# The nearest-neighbour assumption in the non-orthogonality catastrophe

Classical valence bond theory builds a many-electron wave function from atomic orbitals that overlap one another. If all spins are parallel and the norm of that function is expanded in powers of the overlap and cut off after the first correction, it turns negative once the system is large enough. This is the non-orthogonality catastrophe, and it is resolved by writing the energy with the inverse of the overlap matrix. We derive both statements under the assumption that an orbital overlaps its nearest neighbours and no others. We then drop that assumption and evaluate the first correction for a model honeycomb net of the graphene type.

## 1. Model and conventions

Each of $N$ sites carries one real, normalised orbital $\phi_i$ and one electron, and all spins are parallel. The overlap matrix has the elements

$$S_{ij}=\int\phi_i\,\phi_j\,d^3r .$$

The orbitals are linearly independent, so $S$ is positive definite. Its diagonal elements are 1, and we write $S=1+\Delta$, where $\Delta$ holds the overlaps between different sites. There are three premises.

- **P1.** The Hamiltonian $H$ is a sum of identical one-electron operators, with matrix $h$ between the orbitals. It contains no explicit electron–electron repulsion.
- **P2.** The matrix is $h=\varepsilon S-W\Delta$. Here $\varepsilon$ is the on-site energy and $W$ is an assumed positive constant, so the coupling of two sites is proportional to their overlap. A shift of the energy zero changes $\varepsilon$ and leaves $W$ as it is.
- **P3.** Nearest neighbours have overlap $s>0$, and all other pairs have none. Thus $\Delta=sA$, where $A_{ij}$ is 1 for bonded sites and 0 otherwise.

P3 is the assumption under study. P1 and P2 are kept throughout.

With parallel spins the Pauli principle requires an antisymmetric spatial function, the determinant $\Psi=(N!)^{-1/2}\det[\phi_i(\mathbf r_j)]$. Multiplying out $\Psi^2$ and integrating gives one term for each permutation $P$ of the sites:

$$\langle\Psi|\Psi\rangle=\sum_P \operatorname{sgn}(P)\prod_i S_{i,P(i)}=\det S. \tag{1}$$

Each permutation splits into cycles. A swap of two sites contributes the factor $-S_{ij}^2$, and a cycle through three sites contributes $+S_{ij}S_{jk}S_{ki}$.

In $\langle\Psi|H|\Psi\rangle$, each overlap factor in (1) is replaced in turn by the corresponding element of $h$. The result is the derivative of $\det(S+\eta h)$ at $\eta=0$, which by Jacobi's formula equals $\det S\,\operatorname{Tr}(S^{-1}h)$. Dividing by the norm and using P2 gives

$$E=\operatorname{Tr}(S^{-1}h)=N\varepsilon+W\left(\operatorname{Tr}S^{-1}-N\right). \tag{2}$$

We write $\langle M\rangle=\operatorname{Tr}M/N$ for the trace of a matrix per site. The two quantities to be followed are the logarithm of the norm per site and the overlap energy per site:

$$\ell=\frac{\ln\det S}{N}=\langle\ln S\rangle,\qquad \mathcal E=\frac{E-N\varepsilon}{N}=W\left(\langle S^{-1}\rangle-1\right). \tag{3}$$

If all eigenvalues of $\Delta$ lie between $-1$ and $1$, the logarithmic and geometric series converge. Since $\langle\Delta\rangle=0$, they read

$$\ell=\sum_{n\ge2}\frac{(-1)^{n+1}}{n}\langle\Delta^n\rangle,\qquad \mathcal E=W\sum_{n\ge2}(-1)^n\langle\Delta^n\rangle. \tag{4}$$

The trace $\langle\Delta^n\rangle$ is a sum over closed walks of $n$ steps from a site back to itself, each weighted by the product of the overlaps along it. Comparing the two series gives a rule: **a term of $\ell$ with $n$ overlap factors appears in $\mathcal E$ multiplied by $-nW$.** Equations (1) to (4) do not use P3.

## 2. The catastrophe and its resolution

Take an open chain of $N$ sites with P3 and $s<1/2$. The matrix $S$ is tridiagonal, and expanding its determinant $D_N$ along the last row gives

$$D_N=D_{N-1}-s^2D_{N-2},\qquad D_0=D_1=1 .$$

The trial solution $\lambda^N$ leads to $\lambda^2-\lambda+s^2=0$, and the starting values fix the combination of its two roots:

$$D_N=\frac{\lambda_+^{N+1}-\lambda_-^{N+1}}{\lambda_+-\lambda_-},\qquad \lambda_\pm=\frac{1\pm\sqrt{1-4s^2}}{2}. \tag{5}$$

The norm is positive and, for large $N$, falls as $\lambda_+^N$ times a constant. The same determinant can be sorted by the number $p$ of swapped bonds, no two of which share a site:

$$D_N=\sum_p(-1)^p\binom{N-p}{p}s^{2p}=1-(N-1)s^2+\dots$$

For fixed $p$ and large $N$ the magnitude of term $p$ approaches $(Ns^2)^p/p!$. The expansion parameter is therefore $Ns^2$, and the two-term norm is negative for $(N-1)s^2>1$, however small $s$ is. Cutting off both $\langle\Psi|H-N\varepsilon|\Psi\rangle$ and the norm at order $s^2$ gives

$$E-N\varepsilon\;\to\;\frac{2W(N-1)s^2}{1-(N-1)s^2},$$

which has a pole at the same chain length and the wrong sign beyond it.

In (2) the determinant has cancelled before any expansion is made. The eigenvalues $\mu$ of $S$ have mean 1, so the mean of $1/\mu$ is at least 1. If they also stay above a positive bound $\mu_{\min}$ that is independent of $N$, then

$$0\le\mathcal E\le W\left(\frac{1}{\mu_{\min}}-1\right). \tag{6}$$

The energy per site remains bounded as the system grows. For the long chain $\ell\to\ln\lambda_+$, and the rule after (4) amounts to applying $-Ws\,d/ds$:

$$\mathcal E=W\left(\frac{1}{\sqrt{1-4s^2}}-1\right)=2Ws^2\left(1+3s^2+\dots\right).$$

This limit does not contain $N$. The total energy is extensive, that is, proportional to the number of sites.

Now take a periodic net in which each site has $z$ neighbours, the sites form two sublattices, each bond joins one sublattice to the other, and there are no four-membered rings. There are $z$ closed walks of two steps. Of the closed walks of four steps, $z^2$ are back at the start after two steps, and $z(z-1)$ go two bonds out and retrace them. Hence $\langle A^2\rangle=z$ and $\langle A^4\rangle=z(2z-1)$, and for $zs<1$ equation (4) gives

$$\mathcal E=zWs^2\left[1+(2z-1)s^2+O(s^4)\right]. \tag{7}$$

The relative correction is of order $zs^2$ instead of $Ns^2$. For the honeycomb net, $z=3$, it is $5s^2$.

## 3. Where the assumption enters

P3 was used in three places.

**The form of the determinant.** It made the overlap matrix of the chain tridiagonal, so that swaps of bonded sites were the sole cycles in (1). This produced the recursion and the root $\lambda_+$.

**The absence of odd walks.** Under P3 each step changes the sublattice, so a closed walk has an even number of steps. All odd terms of (4) vanish, and the remaining terms of $\mathcal E$ are positive. A positive overlap between two sites with a common neighbour allows closed walks of three steps, which enter $\mathcal E$ with a minus sign.

**The smallest eigenvalue.** The eigenvalues of $A$ lie between $-z$ and $z$. The value $-z$ is reached by the vector that is $+1$ on one sublattice and $-1$ on the other. Under P3, therefore, $\mu_{\min}=1-zs$, and the bound (6) requires $s<1/3$ on the honeycomb net. The full overlap matrix of independent orbitals is positive definite whatever the value of $s$, so a negative eigenvalue at $s>1/3$ is a product of P3.

The cancellation of $\det S$ in (2) is not on this list. The resolution of the catastrophe thus survives the removal of P3, while the coefficients in (7) have to be derived again.

## 4. Restoring the second neighbours

Consider a periodic honeycomb net of $L\times L$ cells with two sites each, so that $N=2L^2$. We take $L\ge4$, so that no closed walk spanning six bonds or fewer wraps around the net. Each site has six second neighbours, all on its own sublattice. Give them the overlap $\sigma>0$, and let $B_{ij}$ be 1 for second neighbours and 0 otherwise. P3 is replaced by

$$\Delta=sA+\sigma B .$$

To speak of a first correction we need an ordering. We count the overlap of two sites that are $n$ bonds apart as being of order $s^n$; in particular, $\kappa=\sigma/s^2$ is held fixed in the expansion. A closed walk with a step that spans $n$ bonds needs at least $n$ more bonds to return, so it is of order $s^{2n}$ or higher. Second neighbours therefore first contribute at fourth order, and more distant sites at sixth order or beyond.

Two steps along bonds either return to the start, in three ways, or reach a second neighbour, in one way each. In matrix form,

$$A^2=3+B. \tag{8}$$

It follows that $A$ and $B$ commute and that all the traces needed reduce to traces of powers of $A$. From Section 2, $\langle A^2\rangle=3$ and $\langle A^4\rangle=15$.

For $\langle A^6\rangle$, split a closed walk into two halves of three steps. Three steps reach each of the three neighbours in five ways, each of the three sites directly across a hexagon in two ways, and six further sites in one way. Summing the squares gives

$$\langle A^6\rangle=3\cdot5^2+3\cdot2^2+6=93 .$$

Substituting $B=A^2-3$ then yields

$$\langle B^2\rangle=6,\quad\langle A^2B\rangle=6,\quad\langle B^3\rangle=12,\quad\langle A^2B^2\rangle=30,\quad\langle A^4B\rangle=48 .$$

A product with an odd number of factors $A$ has zero trace, because $A$ changes the sublattice and $B$ does not. The binomial theorem now gives

$$\begin{aligned}
\langle\Delta^2\rangle&=3s^2+6\sigma^2,\\
\langle\Delta^3\rangle&=18s^2\sigma+12\sigma^3,\\
\langle\Delta^4\rangle&=15s^4+180s^2\sigma^2+O(s^8),\\
\langle\Delta^5\rangle&=240s^4\sigma+O(s^8),\\
\langle\Delta^6\rangle&=93s^6+O(s^8).
\end{aligned}$$

The eigenvalues of $A$ and $B$ are at most 3 and 6 in magnitude. For $3s+6\sigma<1$ the series (4) therefore converge absolutely and may be regrouped by order.

## 5. The first correction

Collecting terms through fourth order in the logarithm of the norm gives

$$\ell=-\frac32s^2-\frac{15}{4}s^4+\delta\ell+O(s^6),\qquad \delta\ell=6s^2\sigma-3\sigma^2. \tag{9}$$

Both parts of $\delta\ell$ can be read from the cycles in (1). The net has $3N$ second-neighbour pairs, and each swap contributes $-\sigma^2$. It also has $3N$ triangles made of two bonds and one second-neighbour link. Each triangle can be traversed in two directions and contributes $+2s^2\sigma$.

The triangle term has three overlap factors and the swap term has two. Multiplying them by $-3W$ and $-2W$ gives the first correction to the energy per site:

$$\delta\mathcal E=-18Ws^2\sigma+6W\sigma^2=-6W\sigma\,(3s^2-\sigma). \tag{10}$$

The triangles lower the energy and the new swaps raise it. The net effect is a lowering for $0<\sigma<3s^2$. In place of (7) we obtain

$$\boxed{\;\mathcal E=3Ws^2\left[1+\left(5-6\kappa+2\kappa^2\right)s^2+O(s^4)\right],\qquad\kappa=\frac{\sigma}{s^2}\;} \tag{11}$$

The leading term is unchanged, and $N$ appears nowhere in the bracket. The coefficient of the relative correction, however, depends on the second neighbours. Written as $2(\kappa-3/2)^2+1/2$, it is seen to be positive for any $\kappa$. It approaches the nearest-neighbour value 5 when $\sigma\ll s^2$; the weaker condition $\sigma\ll s$ does not secure this.

The same traces supply the next term of $\mathcal E$, which we use to judge the fourth-order result:

$$\mathcal E^{(6)}=W\left(93s^6-240s^4\sigma+180s^2\sigma^2-12\sigma^3\right). \tag{12}$$

## 6. Summing all orders

By Bloch's theorem, $S$ splits into one $2\times2$ block for each pair of phases $k_1,k_2$. Each phase takes the values $2\pi m/L$ with $m=0,\dots,L-1$. The three neighbours of a site lie in its own cell and in two adjacent cells, so the off-diagonal element of the block of $A$ is

$$f=1+e^{ik_1}+e^{ik_2},\qquad |f|^2=3+2\cos k_1+2\cos k_2+2\cos(k_1-k_2).$$

The eigenvalues of $A$ are $\pm|f|$. By (8), those of $S$ are $d\pm s|f|$, with $d=1+\sigma(|f|^2-3)$. Inserting them in (3) gives sums that contain all orders in $s$ and $\sigma$:

$$\ell=\frac1N\sum_{k_1,k_2}\ln\left(d^2-s^2|f|^2\right),\qquad \mathcal E=W\left[\frac2N\sum_{k_1,k_2}\frac{d}{d^2-s^2|f|^2}-1\right]. \tag{13}$$

Setting $\sigma=0$ recovers the model with P3.

As a function of the eigenvalue $x$ of $A$, the eigenvalue of $S$ is $1+sx+\sigma(x^2-3)$. For $s\ge6\sigma$ this rises over the whole range $-3\le x\le3$, so that

$$\mu_{\min}=1-3s+6\sigma. \tag{14}$$

Second neighbours raise the smallest eigenvalue, which is the one that contributes most to $\langle S^{-1}\rangle$. For $\mu_{\min}>0$ the summands in (13) are continuous, and the sums tend to integrals as $L$ grows. Both $\ell$ and $\mathcal E$ then have finite limits: the norm falls exponentially with $N$, and the energy is extensive.

## 7. Size of the correction on the honeycomb net

### Overlaps

Place on each site a Slater-type $2p$ orbital perpendicular to the plane,

$$\phi=\left(\frac{\zeta^5}{\pi a_0^5}\right)^{1/2}x_\perp\,e^{-\zeta r/a_0}.$$

Here $x_\perp$ is the height above the plane, $r$ the distance from the site, $a_0$ the Bohr radius and $\zeta$ the orbital exponent. For two sites a distance $R$ apart, put $\rho=\zeta R/a_0$ and use the spheroidal coordinates $\xi=(r_1+r_2)/R$ and $\nu=(r_1-r_2)/R$, where $r_1$ and $r_2$ are the distances from the two sites. After integration over the angle about their axis, the overlap is

$$\frac{\rho^5}{32}\int_1^\infty\! d\xi\int_{-1}^{1}\!d\nu\,(\xi^2-1)(1-\nu^2)(\xi^2-\nu^2)\,e^{-\rho\xi}=e^{-\rho}\left(1+\rho+\frac{2\rho^2}{5}+\frac{\rho^3}{15}\right). \tag{15}$$

We take an assumed bond length $a$ = 0.14 nm, an assumed exponent $\zeta$ = 1.6 and an assumed coupling constant $W$ = 10 eV. All numbers below belong to this model. The net has $L$ = 12, which gives 288 sites.

Nearest neighbours are at $R=a$ and second neighbours at $R=\sqrt3\,a$. Equation (15) gives $s$ = 0.253 and $\sigma$ = 0.0367. The second overlap is 14.5% of the first, but the ratio that enters (11) is $\kappa$ = 0.572. The condition $s\ge6\sigma$ holds, and $3s+6\sigma$ = 0.980 is below 1, so the series converge.

### The norm

Keeping single swaps and nothing further in (1) gives $1-\tfrac32Ns^2-3N\sigma^2$. This is negative for $N$ above 10.4 under P3, and for $N$ above 9.97 with second neighbours. For our net it has the value −27.9 with second neighbours, so the catastrophe is present in both cases.

The leading term of $\ell$ is −0.0962, and the first correction is $\delta\ell$ = 0.0101. The complete sum (13) gives $\ell$ = −0.118 under P3 and $\ell$ = −0.102 with second neighbours. The corresponding norms are 1.76 × 10⁻¹⁵ and 1.64 × 10⁻¹³.

### The energy

The first correction (10) is **−0.343 eV per site**, a lowering by 17.8% of the leading term $3Ws^2$. The coefficient in (11) falls from 5 to 2.22. The relative correction to the leading term therefore falls from 32.1% to 14.2%: more than half of the correction predicted under P3 is cancelled.

The table gives $\mathcal E$ in eV at successive orders.

| Terms kept | With P3 | With second neighbours | Difference |
|---|---|---|---|
| Second order | 1.925 | 1.925 | 0 |
| Through fourth order, (11) | 2.542 | 2.199 | -0.343 |
| Through sixth order, adding (12) | 2.787 | 2.231 | -0.556 |
| All orders, (13) | 2.996 | 2.238 | -0.757 |

Summed to all orders, second neighbours lower the overlap energy by 25.3% of its value under P3. The first correction has the right sign and supplies 45% of this shift.

Most of the remainder comes from higher orders that are present under P3 and largely cancelled by the second neighbours. The sixth-order term (12) is 0.246 eV under P3 and 0.0326 eV with them. The fourth-order value lies 15% below the complete sum under P3, but 1.8% below it once second neighbours are included. At the same time the smallest eigenvalue (14) rises from 0.240 to 0.460.

The table has a further consequence. The leading term by itself is closer to the complete result with second neighbours than the complete nearest-neighbour sum is. At these parameters, the fourth-order value under P3 already lies above that result, and each further term under P3, being positive, moves the energy away from it.

The plot below shows the relative correction to the leading term $3Ws^2$ as a function of $s$ for $L$ = 12, under P3 and with second neighbours at fixed $\kappa$ = 0.572. At small $s$ the complete sums (13) follow the fourth-order result (11), with the coefficients 5 and 2.22 respectively. As $s$ grows, the sum under P3 climbs well above its fourth-order curve while the sum with second neighbours stays close to its own; at the marked overlap of the table, $s$ = 0.253, the two sums give corrections of 56% and 16%.

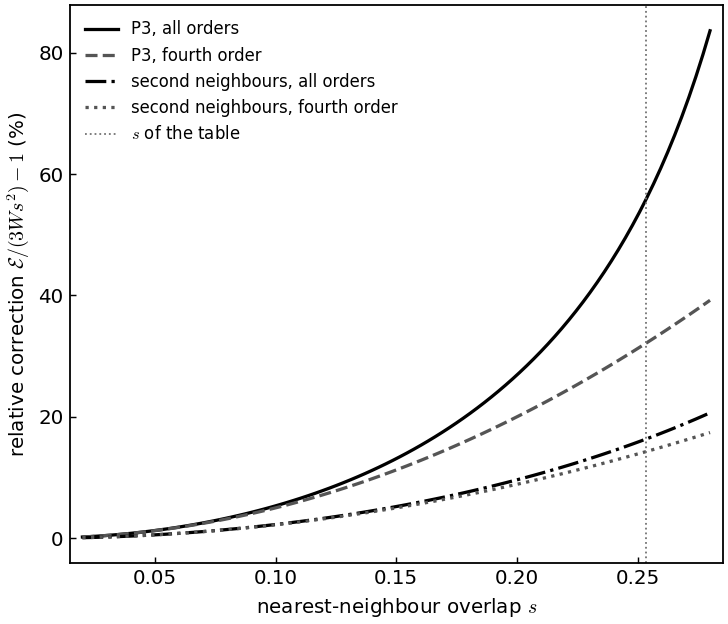

Extensivity can be seen by changing the size of the net. With second neighbours and $L$ = 6, the norm is 6.36 × 10⁻⁴, against 1.64 × 10⁻¹³ for the larger net. The energies per site are 2.238 eV and 2.238 eV.

### Two checks on the ordering

Equation (10) should supply more of the shift when the overlaps are smaller. With an assumed exponent $\zeta$ = 2.4 at the same bond length, $s$ = 0.0709 and $\kappa$ = 0.497. The first correction is then −1.88 meV per site, which is 95% of the complete shift of −1.98 meV.

The ordering also places the third neighbours after the second. They lie across the hexagons at $R=2a$, three bonds away. With the original exponent their overlap is $\tau$ = 0.0165, so that $\tau/s^3$ = 1.02. Each is reached by adding two of the three bond vectors of a site and subtracting the remaining one. They belong to the opposite sublattice, and including them replaces $sf$ in (13) by

$$sf+\tau\left[e^{i(k_1+k_2)}+2\cos(k_1-k_2)\right].$$

This moves each eigenvalue by at most $3\tau$, which leaves $S$ positive definite. The energy becomes 2.263 eV per site. The change of 0.024 eV is less than a tenth of the second-neighbour shift in magnitude.

## 8. Range of validity

Equations (9) to (12) hold for the all-parallel state with one orbital and one electron per site, under P1 and P2, on a periodic honeycomb net with $L\ge4$ and $3s+6\sigma<1$. They take overlaps beyond second neighbours as zero. If those overlaps are kept and ordered as in Section 4, equations (9) to (11) are unchanged and (12) gains further terms. The sums (13) need no expansion and hold whenever the matrix $1+sA+\sigma B$ is positive definite.